# How hydrogen and chlorine blocking set the apparent activation energy

## Model

Silicon grows from SiH₂Cl₂ in an H₂/HCl mixture on a surface with one kind of site. A site is free or holds one H or one Cl adatom, with fractions $\theta_*$, $\theta_\mathrm{H}$ and $\theta_\mathrm{Cl}$ that sum to one. The adatoms do not interact and are randomly distributed, so a precursor molecule that needs $n$ free sites finds them with probability $\theta_*^n$. The growth rate is

$$R=kP\,\theta_*^n,\qquad k=k_0e^{-\beta E_a},\qquad \beta=\frac{1}{k_BT},\tag{1}$$

where $P$ is the SiH₂Cl₂ partial pressure and $E_a$ is the activation energy on a free surface. The model contains no etching term. All partial pressures are those at the surface and are set independently of temperature.

We take the adatoms to stay in equilibrium with the H₂/HCl gas, whatever the precursor delivers:

$$\tfrac12\mathrm{H_2}+*\rightleftharpoons\mathrm{H^*},\qquad \mathrm{HCl}+*\rightleftharpoons\mathrm{Cl^*}+\tfrac12\mathrm{H_2}.$$

Let $Q_\mathrm{H}$ and $Q_\mathrm{Cl}$ be the heats released per adatom in these reactions as written, positive when exothermic. We treat them, $E_a$, $k_0$ and the prefactors $A_i$ below as constants. Mass action and the van 't Hoff equation give the ratios $x_i=\theta_i/\theta_*$ for $i=\mathrm{H},\mathrm{Cl}$:

$$x_\mathrm{H}=A_\mathrm{H}e^{\beta Q_\mathrm{H}}\sqrt{p_\mathrm{H_2}},\qquad x_\mathrm{Cl}=A_\mathrm{Cl}e^{\beta Q_\mathrm{Cl}}\frac{p_\mathrm{HCl}}{\sqrt{p_\mathrm{H_2}}}.\tag{2}$$

The site balance then yields

$$\theta_*=\frac{1}{1+x_\mathrm{H}+x_\mathrm{Cl}},\qquad \theta_i=x_i\theta_*.\tag{3}$$

## Apparent activation energy

Equation (3) gives $d\ln\theta_*=-\sum_i\theta_i\,d\ln x_i$, so

$$d\ln R=d\ln(kP)-n\sum_i\theta_i\,d\ln x_i.\tag{4}$$

Define $E_\mathrm{app}=-\partial\ln R/\partial\beta$ at fixed partial pressures. Since $\partial\ln x_i/\partial\beta=Q_i$,

$$\boxed{E_\mathrm{app}=E_a+n\bar Q,\qquad \bar Q=\theta_\mathrm{H}Q_\mathrm{H}+\theta_\mathrm{Cl}Q_\mathrm{Cl}.}\tag{5}$$

Heating speeds the reaction on free sites and also frees more sites; the second effect contributes $n\bar Q$. Here $\bar Q$ is the mean heat per site, with free sites counted as zero. As the surface clears, $E_\mathrm{app}$ tends to $E_a$.

Differentiating (5) with $d\theta_i=\theta_i(d\ln x_i+d\ln\theta_*)$ gives

$$dE_\mathrm{app}=n\sum_i\theta_i\,(Q_i-\bar Q)\,d\ln x_i.\tag{6}$$

Favoring an adatom therefore raises $E_\mathrm{app}$ if its heat exceeds the mean, and lowers it if its heat lies below the mean.

## Question

A model surface at 750 °C is mainly covered by chlorine. Its assumed parameters are $n$ = 2, $E_a$ = 0.5 eV, $Q_\mathrm{H}$ = 1.0 eV and $Q_\mathrm{Cl}$ = 1.5 eV. The assumed starting coverages, $\theta_\mathrm{H}$ = 0.1 and $\theta_\mathrm{Cl}$ = 0.7, fix the ratios $x_i$. All numerical results belong to this model.

How do $R$ and $E_\mathrm{app}$ respond to each of these separate changes?

- (a) The HCl pressure is doubled.
- (b) The H₂ pressure is doubled.
- (c) The SiH₂Cl₂ pressure is doubled.
- (d) All three pressures are doubled.
- (e) The temperature rises by 50 K.

## Prediction by reasoning

At the start, $\theta_*$ = 0.20, $\bar Q$ = 1.15 eV and $E_\mathrm{app}$ = 2.80 eV. Thus $Q_\mathrm{H}<\bar Q<Q_\mathrm{Cl}$. The reaction order in a pressure $p$ means $\partial\ln R/\partial\ln p$.

**(a) More HCl** raises $x_\mathrm{Cl}$ and blocks sites. Growth slows, with order $-n\theta_\mathrm{Cl}$ = −1.4. Because $Q_\mathrm{Cl}>\bar Q$, the apparent energy rises.

**(b) More H₂** raises $x_\mathrm{H}$ and lowers $x_\mathrm{Cl}$ by the same factor. Chlorine dominates, so sites are freed and growth speeds up, with order $n(\theta_\mathrm{Cl}-\theta_\mathrm{H})/2$ = 0.60. Both terms of (6) are negative, so the apparent energy falls.

**(c) More SiH₂Cl₂** leaves (2) unchanged. The rate doubles and the apparent energy stays the same.

**(d) Higher total pressure** raises both $x_i$ as its square root. The added blocking offsets most of the added supply, leaving the order $1-n(1-\theta_*)/2$ = 0.20. Equation (6) gives a rise in apparent energy of $n\theta_*\bar Q/2$ per unit of $\ln p$.

**(e) Heating** lowers $\beta$ and speeds growth. With $d\ln x_i=Q_i\,d\beta$, equation (6) becomes

$$\frac{\partial E_\mathrm{app}}{\partial\beta}=n\Big[\theta_*\bar Q^2+\sum_i\theta_i(Q_i-\bar Q)^2\Big].$$

The bracket is the variance of the heat over the sites and is positive, so heating lowers the apparent energy.

To estimate sizes, multiply the starting slopes of $\ln R$ and $E_\mathrm{app}$ by $\ln2$ in (a) to (d), and by $\Delta\beta$ = −0.528 eV⁻¹ in (e).

## Calculation

For the full response, rescale the starting ratios $x_\mathrm{H}$ = 0.50 and $x_\mathrm{Cl}$ = 3.5 by (2), then evaluate (3), (1) and (5). Below, $R_0$ is the starting rate.

| Change | $\theta_*$ | $R/R_0$, estimate | $R/R_0$, full | $\Delta E_\mathrm{app}$ (eV), estimate | $\Delta E_\mathrm{app}$ (eV), full |
|---|---|---|---|---|---|
| (a) HCl doubled | 0.118 | 0.38 | 0.35 | +0.34 | +0.29 |
| (b) H₂ doubled | 0.239 | 1.52 | 1.43 | -0.18 | -0.19 |
| (c) SiH₂Cl₂ doubled | 0.200 | 2 | 2 | 0 | 0 |
| (d) All doubled | 0.150 | 1.15 | 1.13 | +0.16 | +0.14 |
| (e) 50 K hotter | 0.347 | 4.39 | 3.93 | -0.37 | -0.44 |

Every predicted sign holds, and each estimate lies within a fifth of the full value. The differences arise because the coverages, and hence the slopes, shift during the change.

The plot below shows $E_\mathrm{app}$ from (5) against the temperature change $\Delta T$ from 750 °C, with the pressures held at their starting values or at those of (a), (b) and (d). On the cold, chlorine-covered surface all curves approach $E_a+nQ_\mathrm{Cl}$ = 3.5 eV, and they fall toward $E_a$ = 0.5 eV as heating clears the sites. Doubling HCl or all pressures moves this fall to higher temperature, while doubling H₂ moves it to lower temperature.

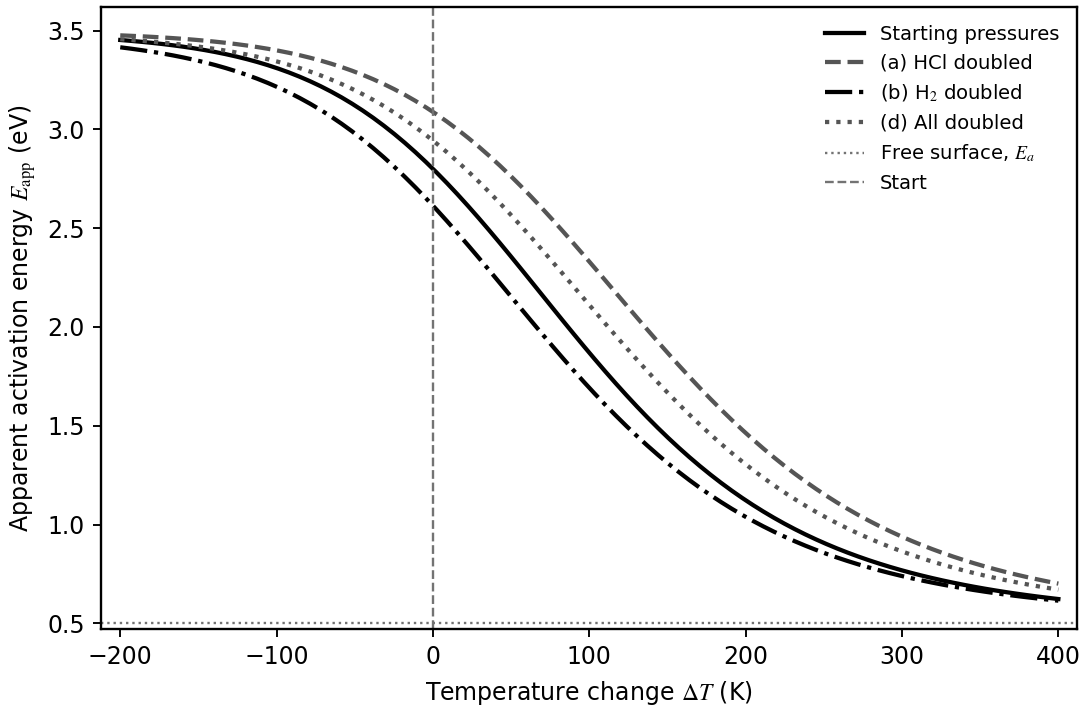

## Consequence for temperature control

From the definition of the apparent energy, $\partial\ln R/\partial T=E_\mathrm{app}/(k_BT^2)$. At the starting point the rate changes by 3.1% per kelvin, and with doubled HCl by 3.4% per kelvin. Adding HCl thus makes growth in this model both slower and more sensitive to a temperature error. Doubling H₂ makes it faster and lowers the sensitivity to 2.9% per kelvin.